MINIMUM IMPACT ANGLE CAUSED BY IMAGE ATTRACTION

1. Statement

A singly charged ion that comes from far away with kinetic energy E and is neutralised at a distance zₙ from a flat wall gains, in its motion normal to the wall, the energy

Eᵢ = βA/zₙ, with A = e²/(16πε₀) = 0.3600 eV nm.   (1)

Here e is the elementary charge and ε₀ the vacuum permittivity. The factor β is 1 for a metal and (κ − 1)/(κ + 1) for a dielectric of relative permittivity κ. An ion that approaches at the angle θ to the plane of the wall strikes it at the angle φ given by

cos φ = cos a cos θ, with sin²a = Eᵢ/(E + Eᵢ).   (2)

The angle φ exceeds a and tends to a as the approach becomes parallel, so a is the minimum impact angle. Read backwards, these relations give

Eᵢ = E tan²a and zₙ/β = A/(E tan²a).   (3)

Impact angles therefore determine the ratio zₙ/β, which for a metal is the neutralisation distance itself. To first order, errors Δa and ΔE carry through as

ΔEᵢ/Eᵢ = −Δ(zₙ/β)/(zₙ/β) = ΔE/E + 4Δa/sin 2a.   (4)

2. Premises and conventions

(a) The wall fills the half-space z < 0, with vacuum at z > 0. It is either an earthed perfect conductor or a uniform, linear, isotropic dielectric with κ > 1. It follows the moving ion without delay and carries no charge from earlier ions. There is no applied field and no opposite wall.

(b) The ion is a classical, non-relativistic point charge +e of mass m, and its field is treated by electrostatics.

(c) The ion is neutralised on reaching z = zₙ, without a change of velocity. The distance zₙ is a constant of the wall, independent of E and θ. The atom then flies straight until it meets the repulsive part of the wall, and φ is the angle of this straight path.

(d) The atom is reflected elastically and specularly and stays neutral. It therefore leaves at the angle φ, which makes the impact angle measurable.

Equations (1) to (4) rest on (a) to (c); premise (d) links them to the data. SI units are used. All angles are grazing angles, counted from the plane of the wall, and lie between 0 and π/2. Angles and their errors are in radians in the formulas and are quoted in degrees.

3. Data and problem

A beam of Ar⁺ ions with E = 100 eV runs along a tungsten sidewall, modelled as the conductor of premise (a). A detector reads the exit angle of the reflected atoms at N = 5 approach angles θⱼ. A second series is taken with the same beam on a dielectric wall. The readings yⱼ below are made for the exercise and rounded as data are, so what is inferred from them describes the model walls and is no measured property of a material.

θⱼ (°) | yⱼ, metal wall (°) | yⱼ, dielectric wall (°)
1.0 | 6.77 | 4.81
3.0 | 7.30 | 5.62
6.0 | 9.04 | 7.57
10.0 | 12.06 | 11.02
15.0 | 16.52 | 15.63

Each reading has an independent, normally distributed error ηⱼ of zero mean and standard deviation σ = 0.03°, rounding included. The zero of the detector scale is set anew for each series and is off by an unknown angle δ, common to the readings of that series. Thus

yⱼ = φⱼ(a) + δ + ηⱼ, with φⱼ(a) = arccos(cos a cos θⱼ).   (5)

The set angles θⱼ are taken as free of error. The beam energy has a standard uncertainty σ(E) = 1 eV; its error is the same in both series and independent of the ηⱼ.

Wanted are a, δ, Eᵢ and zₙ for the metal wall and κ for the dielectric wall, each with its standard uncertainty.

4. Proof of the energy gain

Let the ion be at the distance z from the wall. Let r₁ be the distance of a field point from the ion and r₂ its distance from the mirror point, at depth z inside the wall. For the dielectric, try the potentials

V = (e/r₁ + q′/r₂)/(4πε₀) in the vacuum,
V = q″/(4πε₀r₁) in the wall.

Each satisfies the field equation in its own half-space and vanishes at infinity. On the boundary r₁ = r₂, and the normal derivatives of 1/r₁ and 1/r₂ are equal and opposite. Continuity of the potential and of the normal electric displacement then requires

e + q′ = q″ and e − q′ = κq″.

The solution is q″ = 2e/(κ + 1) and q′ = −βe, with β = (κ − 1)/(κ + 1). For the conductor, V = 0 on the boundary requires q′ = −e, that is β = 1. By the uniqueness theorem of electrostatics these are the potentials of the problem.

The ion feels the field of the image charge q′, which lies at the distance 2z. The force is normal to the wall and has the z component

F = −βe²/[4πε₀(2z)²] = −βA/z².   (6)

The work done by this force from infinity to zₙ is the integral of βA/z² from zₙ to ∞, which is βA/zₙ. This proves (1). The potential energy of the ion is −βA/z, half the Coulomb energy of two independent charges e and q′ at the separation 2z, because the separation changes by 2 dz when the ion moves by dz.

5. Proof of the angle law

The force (6) has no component along the wall, so the kinetic energy of the tangential motion keeps its initial value E cos²θ. The energy of the normal motion rises from E sin²θ to E sin²θ + Eᵢ, and by premise (c) it stays there until impact. The total is E + Eᵢ, so

cos²φ = E cos²θ/(E + Eᵢ),
sin²φ = (E sin²θ + Eᵢ)/(E + Eᵢ).   (7)

With a defined by sin²a = Eᵢ/(E + Eᵢ), one has cos²a = E/(E + Eᵢ), and the first line of (7) becomes (2). Since cos θ < 1, it follows that cos φ < cos a and φ > a, with φ → a as θ → 0. The mass m does not enter.

Dividing sin²a by cos²a gives tan²a = Eᵢ/E, which with (1) proves (3). The logarithm of the first relation in (3) is ln Eᵢ = ln E + 2 ln tan a. The derivative of 2 ln tan a is 2/(sin a cos a) = 4/sin 2a, and zₙ/β is inversely proportional to Eᵢ. This proves (4).

6. Inversion of the readings

The least-squares estimate of a solves

Σ (gⱼ − ḡ)(yⱼ − φⱼ) = 0, with gⱼ = tan a/tan φⱼ,   (8)

and the estimate of the offset is

δ = (1/N) Σ (yⱼ − φⱼ).   (9)

Sums run over the N readings of one series, ḡ is the mean of the gⱼ, and φⱼ and gⱼ are evaluated at the estimate of a.

For the proof, take the logarithmic differential of (2):

tan φ dφ = tan a da + tan θ dθ.   (10)

Hence gⱼ is the sensitivity ∂φⱼ/∂a, and hⱼ = tan θⱼ/tan φⱼ is the sensitivity ∂φⱼ/∂θⱼ. The readings have equal errors, so the quantity to be minimised is

Q = Σ (yⱼ − φⱼ − δ)².

The condition ∂Q/∂δ = 0 is (9). The condition ∂Q/∂a = 0 is Σ gⱼ(yⱼ − φⱼ − δ) = 0, and inserting (9) turns it into (8).

The two unknowns can be separated because they act differently on the readings. The offset moves every reading by the same amount, whereas g falls from 1 at θ → 0 towards 0 at normal incidence. The difference between the readings at a larger and a smaller approach angle is free of δ, and its derivative with respect to a is a difference of two values of g, which is negative. Two error-free readings at different approach angles therefore fix a uniquely, and then δ.

7. How the reading errors carry through

To first order in the errors ηⱼ, the estimates are unbiased and have the standard uncertainties

σ(a) = σ/√S, σ(δ) = σ √(1/N + ḡ²/S), with S = Σ (gⱼ − ḡ)².   (11)

Their correlation coefficient is ρ = −ḡ/√(ḡ² + S/N).

For the proof, let the estimates differ from the true values by Δa and Δδ. At the estimate, yⱼ − φⱼ equals δ + ηⱼ − gⱼΔa to first order. The constant δ drops out of (8), since Σ (gⱼ − ḡ) = 0 for any a. What remains is already of first order, so the change of the gⱼ with a does not contribute. With Σ (gⱼ − ḡ)gⱼ = S, equations (8) and (9) give

Δa = (1/S) Σ (gⱼ − ḡ)ηⱼ,
Δδ = (1/N) Σ ηⱼ − ḡΔa.   (12)

Both have zero mean. The ηⱼ are independent, so the variance of Δa is σ²S/S² = σ²/S. The covariance of Δa with the mean of the ηⱼ is proportional to Σ (gⱼ − ḡ) and vanishes. The variance of Δδ is thus σ²/N + ḡ²σ²/S, and the covariance of Δa and Δδ is −ḡσ²/S. Dividing this covariance by σ(a)σ(δ) gives ρ.

By (11), the precision of a is set by the spread of the sensitivities gⱼ. Readings all taken at one approach angle have S = 0 and leave a undetermined.

The residuals yⱼ − φⱼ − δ provide a check of the model. To first order they are the projection of the vector of errors on the N − 2 dimensions orthogonal to the vectors (1, …, 1) and (g₁, …, g₅). The minimum of Q/σ² therefore follows a χ² distribution with N − 2 = 3 degrees of freedom, of mean 3 and standard deviation √6.

8. The metal wall

Solving (8) for the first series and using (9) and (11) gives

a = (6.48 ± 0.06)°, δ = (0.19 ± 0.04)°,

with ḡ = 0.711, S = 0.249 and ρ = -0.95. The fitted impact angles, sensitivities and residuals are:

θⱼ (°) | φⱼ (°) | gⱼ | residual (°)
1.0 | 6.56 | 0.988 | 0.021
3.0 | 7.14 | 0.907 | -0.031
6.0 | 8.82 | 0.732 | 0.025
10.0 | 11.90 | 0.539 | -0.031
15.0 | 16.31 | 0.388 | 0.017

The minimum of Q/σ² is 3.6, within one standard deviation of its expected value.

The two terms of (4) are independent and add in quadrature. The angular term is u = 4σ(a)/sin 2a = 1.9 %, which exceeds the energy term σ(E)/E = 1.0 %. Together they make 2.1 %, and (3) with β = 1 yields

Eᵢ = (1.29 ± 0.03) eV,
zₙ = (0.279 ± 0.006) nm.

At the smallest approach angle of the series, the ion starts with a normal energy of 0.030 eV and strikes with 1.32 eV.

Two systematic errors follow from the same linearisation. First, suppose that the offset is present but is left out of the fit. The condition for the minimum is then Σ gⱼ(yⱼ − φⱼ) = 0, and inserting yⱼ − φⱼ = δ − gⱼΔa gives the bias

Δa = δ Σ gⱼ/Σ gⱼ².

For these data it is 0.25°, more than three times σ(a). A fit with δ held at zero returns zₙ = 0.259 nm, and its minimum of Q/σ² rises to 22.

Second, suppose that the true approach angles all exceed the set ones by a small angle τ. By (10) this acts as reading errors ηⱼ = hⱼτ, and (12) gives

Δa = cτ, with c = (1/S) Σ (gⱼ − ḡ)hⱼ = -1.21.

The premise of error-free set angles thus has a measure: a common error of magnitude 0.05° shifts a by as much as σ(a).

9. The dielectric wall

The second series determines zₙ/β, and κ follows once zₙ is assumed. Write a′, δ′ and Eᵢ′ for the quantities of this wall. Equations (8), (9) and (11) give

a′ = (4.83 ± 0.05)°, δ′ = (-0.10 ± 0.04)°.

The minimum of Q/σ² is 3.7, again within one standard deviation of its expected value. The angular term of (4) is u′ = 2.2 %, and

Eᵢ′ = (0.71 ± 0.02) eV.

By (1) and (2), all pairs of β and zₙ with the same ratio produce the same angles at every E and θ, so further angle readings cannot separate them. Since β < 1, the fitted ratio bounds the neutralisation distance of this wall from above, by A/Eᵢ′ = 0.50 nm.

Assume now, as a property of the model, that both walls neutralise the ion at the same distance. Then

β = Eᵢ′/Eᵢ = tan²a′/tan²a and κ = (1 + β)/(1 − β).   (13)

The beam energy cancels, and its error with it. The two series are independent, so σ(β)/β = √(u² + u′²). Differentiating (13) gives Δκ/κ = 2Δβ/(1 − β²). With 1 − β² = 4κ/(κ + 1)² this becomes

σ(κ)/κ = [(κ² − 1)/(2κ)] √(u² + u′²).   (14)

The results are

β = 0.553 ± 0.016, κ = 3.47 ± 0.16.

The factor in square brackets is 1.59 here. It equals (κ − 1/κ)/2 and grows with κ, so a given relative error of β fixes a large permittivity less well than a small one.

The uncertainty (14) does not cover the assumption of equal distances. If the distance at the dielectric is λ times that at the metal, β in (13) is multiplied by λ. The assumed values λ = 0.9 and λ = 1.1 give κ = 2.98 and κ = 4.10; both shifts exceed σ(κ).

The comparison of the two walls in (13) rests on fitting the angle law (2) to each series, and the figure shows both fits at E = 100 eV with the readings corrected for their offsets. As θ → 0 the impact angle levels off at a = 6.48° for the metal and at a′ = 4.83° for the dielectric, whereas without image attraction it would fall to zero along φ = θ. At larger approach angles both curves draw towards this line, so the walls differ most near parallel approach.

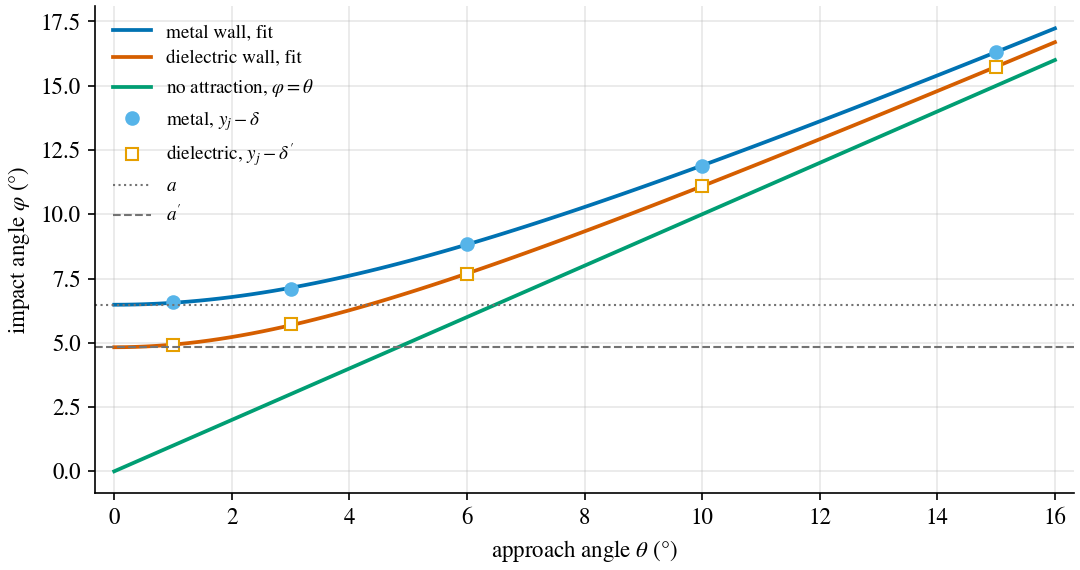

10. An ion that starts parallel at a finite distance

The bound φ > a concerns ions that come from far away. An ion that starts parallel to the wall with kinetic energy E at a finite distance z₀ > zₙ strikes at the smaller angle given by

tan φ = tan a √(1 − zₙ/z₀).   (15)

Before it is neutralised it travels along the wall the length

L = √(Ez₀³/(βA)) (ψₙ + sin ψₙ cos ψₙ), with cos²ψₙ = zₙ/z₀.   (16)

For the proof, note that by (6) its normal energy at the distance z is βA(1/z − 1/z₀), while its tangential energy stays E. Their ratio is the squared slope of the path. With x the coordinate along the wall,

(dz/dx)² = (βA/E)(1/z − 1/z₀).

At z = zₙ the right side is (Eᵢ/E)(1 − zₙ/z₀), which proves (15). Substituting z = z₀cos²ψ gives dx = 2√(Ez₀³/(βA)) cos²ψ dψ, and integration from 0 to ψₙ proves (16).

With the distance zₙ inferred for the metal wall and E = 100 eV, the model predicts:

z₀ (nm) | φ (°) | L (nm)
1 | 5.51 | 24.4
3 | 6.17 | 134
10 | 6.39 | 826

Both factors in (16) increase with z₀, so a given length of travel defines a layer from which all parallel ions are drawn in. For a length of 200 nm along the model sidewall, this layer extends to z₀ = 3.90 nm. Ions from its outer edge strike at 6.25°, and by (15) the angle rises to a = 6.48° as z₀ grows without limit.